**Student:** Three sinusoidal fringes, each shifted by a third of the pitch, add up to a flat line. Three such exposures should then leave the resist uniformly exposed. How can a pattern with a third of the pitch come out?

**Lecturer:** The sum of the intensities is flat, as you say. An $N$-photon resist adds the $N$-th powers of the intensities, and that sum can keep a modulation. To prove it I need four premises.

1. There are $M$ exposures, one after another, numbered $m=0,1,\dots,M-1$. Each is a sinusoidal fringe of pitch $p$ and full contrast, shifted by $p/M$ from the one before:
$$I_m(x)=I_0\left[1+\cos\left(\theta-\frac{2\pi m}{M}\right)\right],\qquad \theta=\frac{2\pi x}{p}.$$
2. All exposures have the same $I_0$ and the same duration $\tau$.
3. The resist is an ideal $N$-photon resist. The density of photochemical events grows at the rate $\kappa I^N$, where $N$ is a positive integer and $\kappa$ is a constant that earlier exposures do not change.
4. The events stay where they occur, and those of successive exposures add.

The recorded exposure is therefore
$$D(x)=\kappa\tau\sum_{m=0}^{M-1}I_m(x)^N .$$
Its visibility is defined as
$$V=\frac{D_{\max}-D_{\min}}{D_{\max}+D_{\min}} .$$

**Student:** "Full contrast" means that the dark fringe has zero intensity?

**Lecturer:** Yes. The bracket in premise 1 runs from 0 to 2, so each single fringe has intensity visibility 1.

## Harmonics of one exposure

**Student:** A power of a sinusoid is still periodic with pitch $p$. Raising it to the power $N$ makes the peaks narrower, but it does not create a shorter period.

**Lecturer:** Correct for a single exposure. What the power creates is a set of harmonics, and the shifts will then select among them. Let us find their amplitudes. Start from
$$1+\cos\theta=\frac12\left(e^{i\theta/2}+e^{-i\theta/2}\right)^2 .$$
Expanding the square gives $e^{i\theta}+2+e^{-i\theta}=2+2\cos\theta$, and half of that is the left side.

**Student:** The half angles bother me. $e^{i\theta/2}$ changes sign when $x$ advances by $p$, whereas the intensity does not.

**Lecturer:** Both exponentials in the bracket change sign together, and the bracket is raised to an even power. The sign drops out. Now take the $N$-th power and use the binomial theorem with exponent $2N$:
$$(1+\cos\theta)^N=\frac1{2^N}\sum_{k=0}^{2N}\binom{2N}{k}e^{i(2N-k)\theta/2}e^{-ik\theta/2}
=\frac1{2^N}\sum_{k=0}^{2N}\binom{2N}{k}e^{i(N-k)\theta}.$$
Put $n=N-k$. As $k$ runs from 0 to $2N$, $n$ runs from $N$ down to $-N$, so
$$(1+\cos\theta)^N=\frac1{2^N}\sum_{n=-N}^{N}\binom{2N}{N-n}e^{in\theta}.$$

**Student:** That has complex terms, yet the left side is real.

**Lecturer:** The binomial coefficients are symmetric, $\binom{2N}{N-n}=\binom{2N}{N+n}$, so the terms $n$ and $-n$ have equal coefficients and combine into a cosine:
$$(1+\cos\theta)^N=\frac1{2^N}\left[\binom{2N}{N}+2\sum_{n=1}^{N}\binom{2N}{N-n}\cos n\theta\right].$$
The highest harmonic is $n=N$, with period $p/N$. There is none beyond it.

**Student:** Let me test this for $N=3$. Multiplying out, $(1+\cos\theta)^3=1+3\cos\theta+3\cos^2\theta+\cos^3\theta$. With $\cos^2\theta=\frac12(1+\cos2\theta)$ and $\cos^3\theta=\frac14(3\cos\theta+\cos3\theta)$ I get
$$(1+\cos\theta)^3=\frac52+\frac{15}{4}\cos\theta+\frac32\cos2\theta+\frac14\cos3\theta .$$

**Lecturer:** And the general formula gives $\frac18[20+30\cos\theta+12\cos2\theta+2\cos3\theta]$, which is the same. The third harmonic is present, and it is the weakest of the three.

## What the shifts remove

**Student:** Then the third harmonic is buried under the first and the second. Why would I see a pitch of $p/3$?

**Lecturer:** Because the shifted exposures cancel the other two. In exposure $m$ the angle $\theta$ is replaced by $\theta-2\pi m/M$. The harmonic $e^{in\theta}$ acquires the factor $e^{-2\pi inm/M}$. After all exposures it is multiplied by
$$S_n=\sum_{m=0}^{M-1}r^m,\qquad r=e^{-2\pi in/M}.$$
There are two cases.

- If $n$ is a multiple of $M$, then $r=1$. Each of the $M$ terms is 1, and $S_n=M$.
- If $n$ is not a multiple of $M$, then $r\neq1$. The geometric sum is $S_n=(1-r^M)/(1-r)$. Since $r^M=e^{-2\pi in}=1$, the numerator vanishes and $S_n=0$.

The surviving harmonics are $n=jM$ with integer $j$, and $|n|\le N$ requires $|j|\le N/M$. Combining $j$ and $-j$ again, we have
$$D(x)=\kappa\tau M\left(\frac{I_0}{2}\right)^N\left[\binom{2N}{N}+2\sum_{j=1}^{\lfloor N/M\rfloor}\binom{2N}{N-jM}\cos(jM\theta)\right],$$
where $\lfloor N/M\rfloor$ is the largest integer not above $N/M$, and the sum is empty if that integer is 0.

**Student:** What if I shift the fringes the other way?

**Lecturer:** Then $r$ is replaced by its complex conjugate. The two cases give the same values of $S_n$, so $D(x)$ is unchanged.

**Student:** Now my first objection again. For an ordinary resist $N=1$, and with $M=3$ the sum over $j$ is empty. The exposure is flat.

**Lecturer:** So your objection is right for $N=1$, and the formula extends it: for every $M>N$ the exposure is uniform. Dividing the pitch by $M$ in this way requires $M\le N$.

## Why the exposures are sequential

**Student:** Three exposures cost time. With a three-photon resist, why not switch on all three fringes together?

**Lecturer:** Suppose they are on together and their intensities add at every instant. The total intensity is
$$\sum_{m=0}^{M-1}I_m=I_0\sum_{m=0}^{M-1}\left[1+\cos\left(\theta-\frac{2\pi m}{M}\right)\right]=MI_0\qquad(M\ge2),$$
because the cosine consists of the harmonics $n=\pm1$, for which $S_n=0$. The resist then responds with $\kappa(MI_0)^N$, which does not depend on $x$.

**Student:** So the order of the two operations decides it. Power first and sum second leaves a pattern, sum first and power second leaves none.

**Lecturer:** For $2\le M\le N$, yes. Premise 4 supplies the first order: each exposure is converted into events before the next one arrives.

## The visibility

**Student:** The formula for $D$ can contain several cosines. Which one sets the visibility?

**Lecturer:** Take the case with a single cosine. The term $j=1$ is present if $M\le N$, and the term $j=2$ is absent if $2M>N$. Under
$$M\le N<2M$$
the exposure is
$$D(x)=\kappa\tau M\left(\frac{I_0}{2}\right)^N\left[\binom{2N}{N}+2\binom{2N}{N-M}\cos\frac{2\pi Mx}{p}\right].$$
This is a sinusoid on a constant background, and its period is $p/M$. Both binomial coefficients are positive. The maximum therefore lies where the cosine is $1$ and the minimum where it is $-1$:
$$D_{\max,\min}=\kappa\tau M\left(\frac{I_0}{2}\right)^N\left[\binom{2N}{N}\pm2\binom{2N}{N-M}\right].$$
In the difference the background cancels, and in the sum the modulation cancels. The common prefactor drops out of the ratio, and
$$\boxed{V=\frac{2\binom{2N}{N-M}}{\binom{2N}{N}},\qquad M\le N<2M.}$$

**Student:** So a brighter source does not help?

**Lecturer:** Not with the visibility. $I_0$, $\tau$ and $\kappa$ sit in the prefactor, so they scale the maximum and the minimum alike.

**Student:** Let me try the smallest doubling, $N=M=2$. The formula gives $2\binom40/\binom42=2/6=1/3$. Directly, the two exposures give
$$(1+\cos\theta)^2+(1-\cos\theta)^2=2+2\cos^2\theta=3+\cos2\theta .$$
The maximum is 4 and the minimum is 2, so $V=(4-2)/(4+2)=1/3$. They agree.

## Is the upper condition needed?

**Student:** The condition $N<2M$ looks like bookkeeping. What goes wrong if I ignore it?

**Lecturer:** Put $N=2$ and $M=1$, a single exposure of a two-photon resist. The boxed expression would give $2\binom41/\binom42=8/6=4/3$.

**Student:** A visibility above 1 would need a negative minimum.

**Lecturer:** And $D$ is a sum of non-negative terms, so that is impossible. The actual exposure is proportional to $(1+\cos\theta)^2$, with minimum 0 and visibility 1. The second harmonic, which the boxed expression omits, lifts the minimum back to 0.

**Student:** Does the pitch change too when $N\ge2M$?

**Lecturer:** No. Each surviving harmonic repeats after $p/M$, so $D$ does. A shorter period $T$ would have to leave the term $j=1$ unchanged, since its coefficient is not zero. That requires $e^{2\pi iMT/p}=1$, so $T$ must be a multiple of $p/M$. The pitch is $p/M$ for every $M\le N$; the condition $N<2M$ is needed for the visibility formula.

## Where the contrast goes

**Student:** Each exposure has full contrast. It seems unfair that the sum has less.

**Lecturer:** Look at the dark places. Exposure $m$ is dark where $\theta=\pi+2\pi m/M$, up to multiples of $2\pi$. For $M\ge2$ these places differ from one exposure to the next. Wherever one exposure is dark, another one is not, so $D_{\min}>0$ and $V<1$.

**Student:** Can I see that for three-photon tripling without any harmonics?

**Lecturer:** Take $N=M=3$ and measure intensity in units of $I_0$. At $\theta=0$ the three intensities are $2$, $\frac12$ and $\frac12$. Their cubes add up to
$$8+\frac18+\frac18=\frac{33}{4}.$$
At $\theta=\pi/3$, half a new period further on, the intensities are $\frac32$, $\frac32$ and $0$. Their cubes add up to
$$\frac{27}{8}+\frac{27}{8}+0=\frac{27}{4}.$$
The visibility is $(33-27)/(33+27)=1/10$.

**Student:** And the box gives $2\binom60/\binom63=2/20=1/10$. One exposure is dark at the minimum, but the other two fill it in.

**Lecturer:** That is the origin of the background in this case.

How does the sum of the three exposures differ from a single one across the original pitch? For $N=M=3$, the plot shows the cubed intensity of exposure $m=0$ and the sum of all three cubes. The single exposure falls to zero and has one period within $p$, whereas the sum has three periods there and stays far above zero.

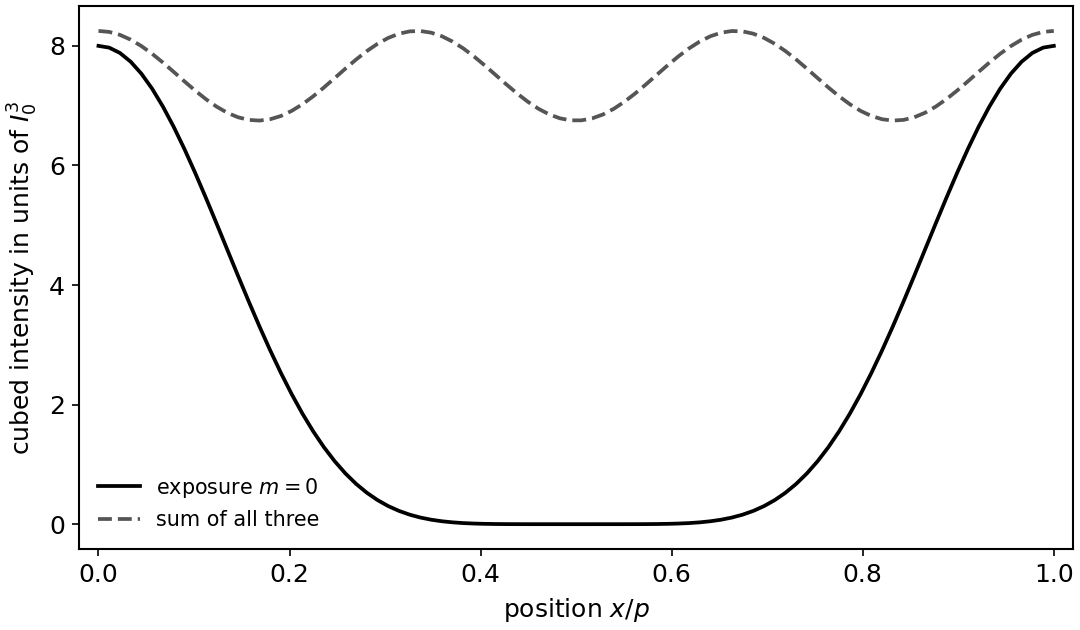

## Would a higher order help?

**Student:** Suppose I want tripling but dislike 1/10. Should I ask for a resist with larger $N$?

**Lecturer:** Write the binomial coefficients as factorials. The factor $(2N)!$ cancels, and
$$V(N,M)=\frac{2\,(N!)^2}{(N-M)!\,(N+M)!}.$$
Raise $N$ by one at fixed $M$, with both orders inside the range $M\le N<2M$. Then
$$\frac{V(N+1,M)}{V(N,M)}=\frac{(N+1)^2}{(N+1-M)(N+1+M)}=\frac{(N+1)^2}{(N+1)^2-M^2}>1 .$$
So yes, the visibility rises. For $M=3$ it is 0.100 at $N=3$, 0.229 at $N=4$ and 0.357 at $N=5$.

**Student:** And if I spend the higher order on a finer pitch instead, with $M=N$?

**Lecturer:** Then $V(N,N)=2(N!)^2/(2N)!$, and one step further
$$\frac{V(N+1,N+1)}{V(N,N)}=\frac{(N+1)^2}{(2N+2)(2N+1)}=\frac{N+1}{2(2N+1)} .$$
This ratio is below 1, because $N+1<4N+2$. From $N=1$ to $N=2$ it is 1/3, and from $N=2$ to $N=3$ it is 3/10. Starting from $V(1,1)=1$, these steps give 1/3 for doubling and 1/10 for tripling.

## What equal exposures are for

**Student:** Premise 2 demands equal exposures. If one is stronger, do I merely lose some visibility?

**Lecturer:** You can lose the pitch. Take $N=M=2$ and give the two exposures the durations $w_0\tau$ and $w_1\tau$. Then $D$ is proportional to
$$w_0(1+\cos\theta)^2+w_1(1-\cos\theta)^2=(w_0+w_1)(1+\cos^2\theta)+2(w_0-w_1)\cos\theta .$$
The last term has the original period $p$. It vanishes when $w_0=w_1$, and otherwise neighbouring lines of the doubled pattern receive different exposures.

**Student:** So the cancellation $S_n=0$ used the equal weights.

**Lecturer:** It did: every term in the geometric sum had the same weight.

## Tripling fringes in a three-photon resist

**Student:** Give me a case with lengths. I have fringes of pitch 600 nm and a three-photon resist, and I want to triple.

**Lecturer:** Then $N=M=3$, and the condition $3\le3<6$ holds. Place the three exposures at shifts of 0, 200 nm and 400 nm. The recorded pitch is $q=p/3=$ 200 nm, and the visibility is $V=$ 0.100. With $\bar D$ for the mean exposure,
$$D(x)=\bar D\left[1+V\cos\frac{2\pi x}{q}\right].$$
The peaks reach 1.10 times the mean, and the valleys 0.900 times the mean.

**Student:** A modulation is not yet a line. What width do I get, and what if the intensity is off by 1 %?

**Lecturer:** That needs one more premise. Let the model resist have a sharp threshold, set equal to the nominal mean $\bar D$, and call the region above it the exposed line. At nominal intensity the cosine is positive over half of each period, so the line is 100 nm wide. Now multiply the intensity of all three exposures by $1+\varepsilon$. The recorded exposure is multiplied by $s=(1+\varepsilon)^3$, and the line edges lie where
$$s\left[1+V\cos\frac{2\pi x}{q}\right]=1,\qquad\text{so}\qquad \cos\frac{2\pi x}{q}=-\frac{1-1/s}{V}.$$
The two edges around the peak at $x=0$ are symmetric, and their distance is
$$w=\frac{q}{\pi}\arccos\left(-\frac{1-1/s}{V}\right).$$
For $\varepsilon=$ 1 % the factor is $s=$ 1.030, and the line is $w=$ 119 nm wide.

**Student:** That is 19.0 nm wider, from an intensity error of 1 %. When do the lines merge?

**Lecturer:** When the valley reaches the threshold, $s(1-V)=1$. This gives
$$\varepsilon_{\text{merge}}=(1-V)^{-1/3}-1,$$
which is 3.57 %. Above this value the whole resist lies over the threshold and no line remains. In this threshold model, tripling the 600 nm fringes thus yields a pitch of 200 nm with visibility 0.100, and the lines stay separate for intensity excesses below 3.57 %.